\section*{Post-breakdown resistance set by compliance}

A dielectric that has broken down is modelled as one conducting path of conductance $G$ and resistance $R=1/G$, with a voltage $V$ across it. The path starts at $G=0$ with $V=V_0$, where $V_0$ is the supply voltage. It grows as long as $V$ exceeds a holding value $V^*$, with $0<V^*<V_0$, and it does not shrink:
\begin{equation}
\frac{dG}{dt}=
\begin{cases}
k\,(V-V^*), & V>V^*,\\
0, & V\le V^*.
\end{cases}
\label{eq:growth}
\end{equation}
The growth coefficient $k>0$ and the holding voltage $V^*$ are constants of the model. The final resistance is the value approached at long times under bias.

\subsection*{Problem 1: An ideal current limit}

A supply holds $V_0$ across the path until the current reaches $I_{cc}$, and from then on it holds the current at $I_{cc}$. There is no capacitance at the path. Find the final resistance.

\paragraph{Solution.}
At first $V=V_0>V^*$, so the path grows. The current $GV_0$ reaches the limit at $G=I_{cc}/V_0$. Beyond that point the path voltage is
\begin{equation}
V=\frac{I_{cc}}{G},
\end{equation}
which falls as $G$ rises. The growth rate $k(I_{cc}/G-V^*)$ is positive for $G<I_{cc}/V^*$ and zero at $G=I_{cc}/V^*$. The conductance therefore rises towards $I_{cc}/V^*$, and
\begin{equation}
R_f=\frac{V^*}{I_{cc}} .
\label{eq:ideal}
\end{equation}
Doubling the current limit halves the final resistance. The supply voltage drops out, provided that it exceeds $V^*$.

\subsection*{Problem 2: A series resistor}

The current limit is replaced by a resistor $R_s$ between the supply $V_0$ and the path, again without capacitance. Find the final resistance and the final current. What resistance results if $R_s$ is sized by the short-circuit rule $R_s=V_0/I_{cc}$?

\paragraph{Solution.}
The voltage divider gives
\begin{equation}
V=\frac{V_0}{1+R_sG}.
\label{eq:divider}
\end{equation}
This falls as $G$ rises and equals $V^*$ at
\begin{equation}
G_f=\frac{V_0-V^*}{R_sV^*},
\qquad
R_f=\frac{R_sV^*}{V_0-V^*}.
\label{eq:series}
\end{equation}
The final current is the load-line current at the holding voltage,
\begin{equation}
I_f=\frac{V_0-V^*}{R_s},
\qquad\text{so that}\qquad
R_f=\frac{V^*}{I_f}.
\end{equation}
The resistor thus gives the same resistance as an ideal limit set to $I_f$. To reproduce a limit $I_{cc}$, it must be sized as
\begin{equation}
R_s=\frac{V_0-V^*}{I_{cc}} .
\label{eq:size}
\end{equation}
The short-circuit rule $R_s=V_0/I_{cc}$ gives a larger resistor. The final current is then $I_{cc}(1-V^*/V_0)$, and the final resistance exceeds $V^*/I_{cc}$ by the factor $V_0/(V_0-V^*)$.

\subsection*{Problem 3: The growth time}

For the series resistor without capacitance, find how the remaining conductance $y=G_f-G$ decays, and identify the time constant of the last stage of growth.

\paragraph{Solution.}
From \eqref{eq:series}, $1+R_sG_f=V_0/V^*$. Inserting $G=G_f-y$ into \eqref{eq:divider} gives
\begin{equation}
V-V^*=\frac{R_sV^{*2}\,y}{V_0-R_sV^*y},
\qquad
\frac{dy}{dt}=-\frac{kR_sV^{*2}\,y}{V_0-R_sV^*y}.
\end{equation}
For small $y$ the decay is exponential, $dy/dt=-y/\tau_g$, with the growth time
\begin{equation}
\tau_g=\frac{V_0}{kR_sV^{*2}} .
\label{eq:taug}
\end{equation}
Separating the variables and integrating from $y=G_f$ at $t=0$ gives the whole course:
\begin{equation}
t=\tau_g\ln\frac{G_f}{y}-\frac{G_f-y}{kV^*} .
\label{eq:time}
\end{equation}
The value $y=0$ is approached from above, so the path does not overshoot. A bias pulse must last for the time \eqref{eq:time} to bring the remaining conductance down to a chosen $y$.

\subsection*{Problem 4: Node capacitance and overshoot}

A capacitance $C$ now lies in parallel with the path, on the path side of $R_s$, and is charged to $V_0$ at the start. Overshoot means that $G$ exceeds $G_f$. Find a condition that is necessary to avoid overshoot, and one that is sufficient.

\paragraph{Solution.}
Current balance at the node reads
\begin{equation}
C\frac{dV}{dt}=\frac{V_0-V}{R_s}-GV .
\label{eq:node}
\end{equation}
At the final conductance the node has the time constant
\begin{equation}
\tau_n=\frac{C}{1/R_s+G_f}=\frac{CR_sV^*}{V_0}.
\label{eq:taun}
\end{equation}
Let $u=V-V^*$ be the excess voltage. With $G=G_f-y$, equations \eqref{eq:node} and \eqref{eq:growth} become
\begin{equation}
C\frac{du}{dt}=V^*y-\left(\frac1{R_s}+G\right)u,
\qquad
\frac{dy}{dt}=-ku .
\end{equation}
While $y>0$, $u$ stays positive, because $du/dt>0$ at $u=0$. The ratio $r=u/y$ then obeys
\begin{equation}
\frac{dr}{dt}=kr^2-\frac{r}{C}\left(\frac1{R_s}+G\right)+\frac{V^*}{C}.
\label{eq:riccati}
\end{equation}

\emph{Necessary condition.} Before any overshoot $G\le G_f$. Replacing $G$ by $G_f$ in \eqref{eq:riccati} and completing the square gives
\begin{equation}
\frac{dr}{dt}\ge k\left(r-\frac1{2k\tau_n}\right)^2+\frac{4\tau_n-\tau_g}{4k\tau_n^2\tau_g}.
\end{equation}
If $4\tau_n>\tau_g$, the last term is positive and $r$ diverges in a finite time. Since $u$ cannot exceed $V_0-V^*$, this means that $y$ reaches zero. At that instant $u$ is still positive, because the equilibrium $u=y=0$ cannot be reached in a finite time. The path therefore grows past $G_f$. Avoiding overshoot requires
\begin{equation}
\tau_n\le\frac{\tau_g}{4}.
\label{eq:necessary}
\end{equation}

\emph{Sufficient condition.} Since $G\ge0$, equation \eqref{eq:riccati} also gives
\begin{equation}
\frac{dr}{dt}\le f(r),
\qquad
f(r)=kr^2-\frac{r}{R_sC}+\frac{V^*}{C}.
\end{equation}
Suppose that $kV^*R_s^2C\le1/4$. Then $f$ has real roots; let $r_-$ be the smaller one. The initial ratio is $r=(V_0-V^*)/G_f=R_sV^*$. There $f=k(R_sV^*)^2>0$, and the supposition places this point below the minimum of $f$ at $r=1/(2kR_sC)$. The start therefore lies below $r_-$, and $r$ cannot pass $r_-$, where $f=0$. It follows that $dy/dt\ge-kr_-y$, so $y$ stays positive, and it falls to the equilibrium value $y=0$. By \eqref{eq:taug} and \eqref{eq:taun}, the supposition reads
\begin{equation}
\tau_n\le\frac{\tau_g}{4}\left(\frac{V^*}{V_0}\right)^2 .
\label{eq:sufficient}
\end{equation}
The node must thus respond faster than the path grows. Condition \eqref{eq:sufficient} guarantees the final resistance \eqref{eq:series}; a violation of \eqref{eq:necessary} guarantees a lower one. Between the two bounds these inequalities do not decide.

\subsection*{Problem 5: A bound on the overshoot}

Show that the charged node capacitance alone enforces a minimum final conductance, whatever non-negative current $I_s(t)$ the supply delivers. Assume that growth ends with $V$ at $V^*$.

\paragraph{Solution.}
The node now obeys $C\,dV/dt=I_s-GV$. Consider the quantity
\begin{equation}
W=\frac{G^2}{2k}+C\left(V-V^*\ln\frac{V}{V^*}\right).
\end{equation}
During growth its first term changes at the rate $G(V-V^*)$, and its second at the rate $(I_s-GV)(1-V^*/V)$. The terms in $G$ cancel:
\begin{equation}
\frac{dW}{dt}=I_s\left(1-\frac{V^*}{V}\right)\ge0 .
\end{equation}
Comparing the start, $G=0$ and $V=V_0$, with the end, $V=V^*$, gives
\begin{equation}
G_{\rm end}\ge G_C=
\sqrt{2kC\left(V_0-V^*-V^*\ln\frac{V_0}{V^*}\right)} .
\label{eq:bound}
\end{equation}
Hence $R_{\rm end}\le1/G_C$. The bound contains no current limit: a limiter upstream of the node does not restrict the current that the capacitor sends through the path.

\subsection*{Problem 6: An oxide--nitride--oxide antifuse at 5 mA}

An oxide--nitride--oxide antifuse is programmed with a compliance of 5 mA. One path is taken to bridge the whole stack. The assumed model parameters are $V^*=2$ V, $V_0=16$ V and $k=1000$ A/(V$^2$\,s). Find the final resistance for both kinds of limiting. Then judge two layouts with a series resistor: in layout A the resistor sits beside the antifuse, with an assumed node capacitance of 10 pF; in layout B it sits behind wiring that leaves an assumed 2 nF on the antifuse side.

\paragraph{Solution.}
\emph{Static result.} For an ideal limit without node capacitance, \eqref{eq:ideal} gives
\begin{equation}
R_f=\frac{V^*}{I_{cc}}=400\ \Omega .
\end{equation}
By \eqref{eq:size}, the resistor that ends at the same current is $R_s=2800\ \Omega$. Equation \eqref{eq:series} then returns $R_f=400\ \Omega$. The short-circuit rule would give $R_s=3200\ \Omega$, a final current of 4.38 mA and a final resistance of 457 $\Omega$.

\emph{Growth time.} With $R_s=2800\ \Omega$, \eqref{eq:taug} gives $\tau_g=1.43$ $\mu$s. Without node capacitance, \eqref{eq:time} gives 5.34 $\mu$s until the conductance is within one percent of its final value.

\emph{Layout A.} The node time constant is $\tau_n=3.50$ ns. The sufficient condition \eqref{eq:sufficient} allows up to 5.58 ns, so it is met. The path stops without overshoot at 400 $\Omega$.

\emph{Layout B.} The node time constant is $\tau_n=700$ ns, above the limit $\tau_g/4=357$ ns of \eqref{eq:necessary}. The path overshoots. The bound \eqref{eq:bound} gives
\begin{equation}
R_{\rm end}\le\frac1{G_C}=159\ \Omega .
\end{equation}
When growth ends, the path carries the current $V^*G_{\rm end}$, which is at least 12.5 mA, although the compliance is 5 mA. The capacitor supplies the difference.

The upper bound $1/G_C$ on the final resistance falls below the static value $R_f$ once the node capacitance exceeds 0.318 nF. Both are plotted against $C$ for $V_0=16$ V, $V^*=2$ V, $k=1000$ A/(V$^2$\,s) and $R_s=2800\ \Omega$. In layout A the bound lies above $R_f$ and does not force an overshoot, whereas in layout B it lies well below.

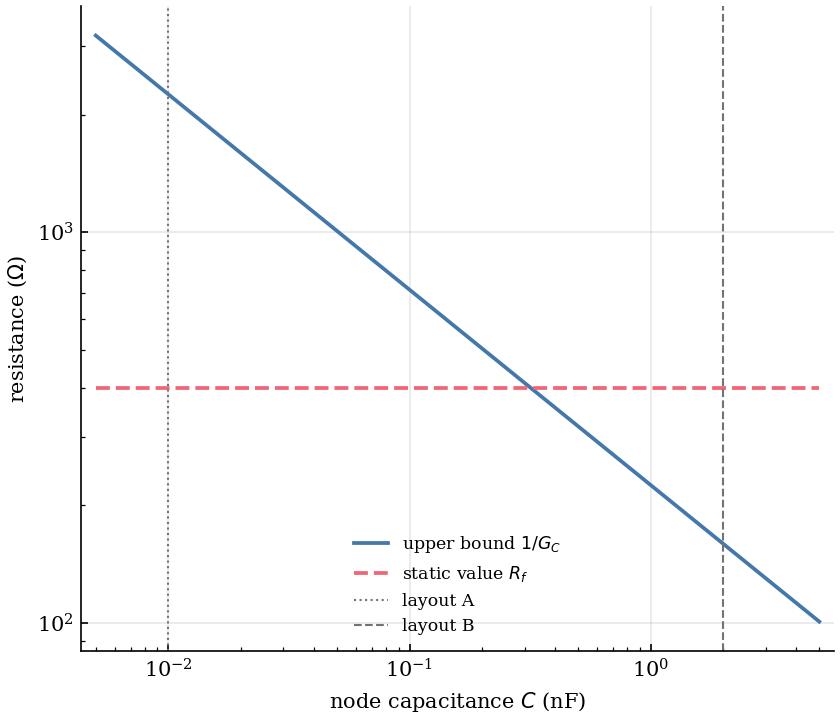

In this model the compliance sets the antifuse resistance to $V^*/I_{cc}$ in layout A. In layout B the stored charge drives the resistance below that value.